STRAINED GERMANIUM AND THE HIGHEST GeBr₄ PRESSURE: SOLUTION KEY

QUESTION

Germanium is etched at 500 K by the reaction

Ge(s) + 2 Br₂(g) → GeBr₄(g).

The highest product pressure against which an etch reaction runs downhill is usually derived for an unstressed solid. Here the solid is a germanium film on a thick (001) substrate, which holds it at an equal in-plane strain ε along both cube axes. Find how the strain changes the limit.

(a) Derive the limit for an unstressed solid and identify the step that uses the absence of stress. [4]
(b) Find the elastic free energy density of the film. [5]
(c) Derive the corrected limit and its first correction in ε. [4]
(d) Evaluate the correction for ε = 0.01. [3]
(e) Find the change in the lowest bromine pressure that permits etching. [2]
(f) Show that there is a range of product pressure in which strained and unstressed germanium have opposite driving forces. [2]
(g) Find the strain that raises the limit by 10 %. [2]

Premises and data

Both gases are ideal, and their partial pressures at the surface are held fixed. The reaction above is the one considered. Work done by the gas pressure on the solid is left out of the model, so the film surface carries no normal stress. The film is flat, wide and uniformly strained. As it is etched, its surface recedes without changing its structure, and it stays thick enough for its surface and its interface to act independently. The substrate is thick enough to remain unstressed.

The strain is measured from the unstressed crystal at the same temperature and is positive in tension. Linear elasticity applies. The elastic constants are C₁₁ = 129 GPa and C₁₂ = 48 GPa (compiled values, Råsander 2015). The model uses them as isothermal constants at 500 K. The molar volume of the unstressed crystal is assumed to be V = 14 cm³/mol. The numerical results therefore belong to this model.

SOLUTION

(a) The limit for an unstressed solid [4 marks]

Write the reaction generally as

solid + a R(g) → b P(g),

where one mole of reaction consumes one mole of solid. For germanium and bromine, a = 2 and b = 1. The chemical potential of each ideal gas is

μᵢ = μᵢ° + RT ln(pᵢ/p°),

with p° the standard pressure. [1]

If the solid is pure and unstressed, its chemical potential is its standard value μₛ°. This is the step that uses the absence of stress. [1]

The reaction free energy per mole of solid is then

ΔG = b μ_P − a μ_R − μₛ°
   = ΔG° + RT [b ln(p_P/p°) − a ln(p_R/p°)],

where ΔG° = b μ_P° − a μ_R° − μₛ°. [1]

Etching is downhill when ΔG < 0. Since b is positive, this condition is

p_P < p₀,  p₀ = p° (p_R/p°)^(a/b) exp[−ΔG°/(bRT)].

Here p₀ denotes the limit for the unstressed solid, and p_R is the reactant pressure at the surface. At p_P = p₀ the driving force vanishes and net removal stops. For the present reaction,

p₀ = p° (p_Br₂/p°)² exp[−ΔG°/(RT)]. [1]

It is useful to rewrite the free energy as

ΔG = bRT ln(p_P/p₀).

(b) The elastic free energy density [5 marks]

Let the two in-plane strains be ε and the strain along the film normal be e. There is no shear along the cube axes. For a cubic crystal the elastic free energy per unit volume of unstressed crystal is

w = ½C₁₁(2ε² + e²) + C₁₂(ε² + 2εe). [1]

The normal stress is the derivative of w with respect to e. It vanishes at the free surface, and because the film is uniform it vanishes throughout the film:

C₁₁e + 2C₁₂ε = 0,
e = −2C₁₂ε/C₁₁. [2]

Insert this into w. The terms containing e contribute

½C₁₁e² + 2C₁₂εe = 2C₁₂²ε²/C₁₁ − 4C₁₂²ε²/C₁₁ = −2C₁₂²ε²/C₁₁.

Therefore

w = Mε²,  M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁. [1]

A second route checks the factor. The in-plane stress is

σ = C₁₁ε + C₁₂ε + C₁₂e = Mε.

Loading along two equal axes does the work 2∫σ dε = Mε², in agreement with w. The data give

M = 141 GPa. [1]

Marking note. Setting e = 0 would clamp the film along its normal. The energy density would then be (C₁₁ + C₁₂)ε², which is 1.25 times the correct value. Award no mark for the normal-stress condition in that case, but allow later marks for consistent work.

(c) The corrected limit [4 marks]

Remove dn moles of solid from the film. Their unstressed volume is V dn, so the film loses the elastic free energy wV dn. The strain in the remaining film is unchanged because the substrate holds its in-plane dimensions. The substrate stores no elastic energy before or after the removal, and the fixed in-plane boundaries do no work. The free energy given up per mole of solid is thus

μₛ = μₛ° + wV. [1]

The solid is a reactant, so this addition enters ΔG with a minus sign:

ΔG = bRT ln(p_P/p₀) − MVε². [1]

Setting ΔG = 0 gives the limit for the strained film:

p_max(ε) = p₀ exp(u),  u = MVε²/(bRT). [1]

Expansion in ε gives

p_max(ε)/p₀ = 1 + MVε²/(bRT) + terms of order ε⁴.

The first correction is therefore the relative increase u. It is quadratic in strain because the energy is measured from the unstressed state, where the stress is zero. Tension and compression of equal magnitude raise the limit equally. [1]

The ratio p_max/p₀ contains neither ΔG° nor p_R. The relative correction can therefore be evaluated without knowing either quantity.

(d) Size of the correction [3 marks]

For ε = 0.01 the elastic energy density is

w = 14.1 MPa,

which is the same number in MJ/m³. Multiplication by the assumed molar volume gives

wV = 198 J/mol. [1]

The thermal energy is RT = 4160 J/mol. With b = 1,

u = wV/(RT) = 0.0476. [1]

To first order, the highest GeBr₄ pressure rises by 4.76 %. The full exponential gives a rise of 4.87 %. [1]

The difference can be bounded. For u > 0, Taylor's theorem gives

½u² < exp(u) − 1 − u < ½u² exp(u).

In this case the omitted part is 0.115 percentage points.

The dependence on strain is shown by three values at the same temperature:

Strain (%) | First correction (%) | Full increase (%)
0.50 | 1.19 | 1.20
1.0 | 4.76 | 4.87
2.0 | 19.0 | 21.0

Each row doubles the strain of the row above, so the first correction grows by a factor of 4.

The plot below shows the full increase and the first correction against strain, in compression and in tension, for the model film at 500 K. Both curves are symmetric about zero strain, and they nearly coincide at small strain. At a strain magnitude of 2.0 % the full increase lies 1.9 percentage points above the first correction.

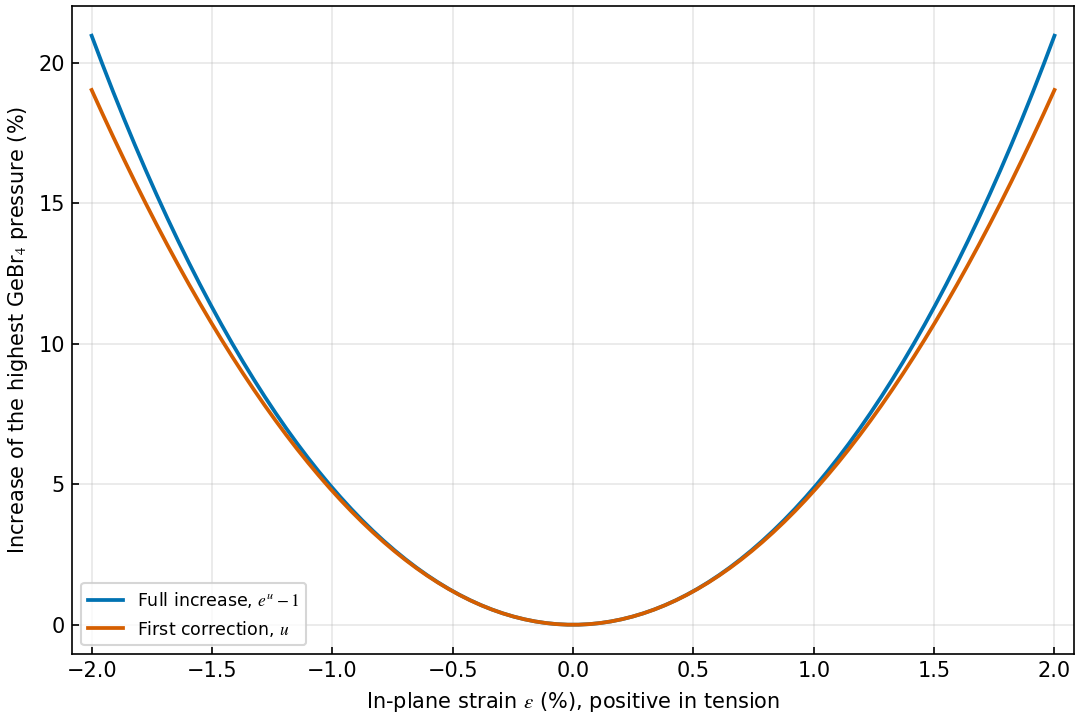

(e) The lowest bromine pressure [2 marks]

Now hold p_P fixed and let p_R vary. For the unstressed solid, ΔG = 0 at

p_R,₀ = p° (p_P/p°)^(b/a) exp[ΔG°/(aRT)].

Relative to this pressure, the driving force for the strained film is

ΔG = −aRT ln(p_R/p_R,₀) − wV.

The lowest reactant pressure is consequently

p_R,min(ε) = p_R,₀ exp[−wV/(aRT)]. [1]

With a = 2, the required Br₂ pressure falls by 2.35 %. To first order the relative fall is wV/(2RT), half the relative rise of the product limit. The factor of one half follows from the two Br₂ molecules consumed for each GeBr₄ molecule formed. [1]

(f) Opposite driving forces [2 marks]

Place strained and unstressed germanium in the same gas, and choose

p₀ < p_P < p₀ exp(u).

For unstressed germanium, ΔG = bRT ln(p_P/p₀) is positive. Etching is uphill, and the reverse reaction, which deposits germanium, is downhill. For the strained film, ΔG is smaller by wV and is negative, so etching is downhill. [1]

At the geometric mean of the two limits, p_P = p₀ exp(u/2), the values are

unstressed germanium: ΔG = +98.9 J/mol,
strained germanium: ΔG = −98.9 J/mol. [1]

Etching one mole of the strained film and depositing it as unstressed crystal changes the free energy by −wV. The gas terms cancel because the product formed in the first step is consumed in the second, and the reactant consumed in the first is returned.

(g) The strain for a chosen increase [2 marks]

Let the required relative increase be f. From exp(u) = 1 + f,

MVε²/(bRT) = ln(1 + f),
|ε| = √[bRT ln(1 + f)/(MV)]. [1]

For f = 0.1, the strain magnitude is

|ε| = 1.42 %. [1]

FINAL ANSWER

For an unstressed solid the limit is p₀ = p° (p_R/p°)^(a/b) exp[−ΔG°/(bRT)]. A film held at equal biaxial strain on a (001) substrate has the limit

p_max = p₀ exp[MVε²/(bRT)],  M = C₁₁ + C₁₂ − 2C₁₂²/C₁₁.

For the model germanium film at 500 K and a strain of 0.01, the first correction raises the highest GeBr₄ pressure by 4.76 %, which is less than one twentieth.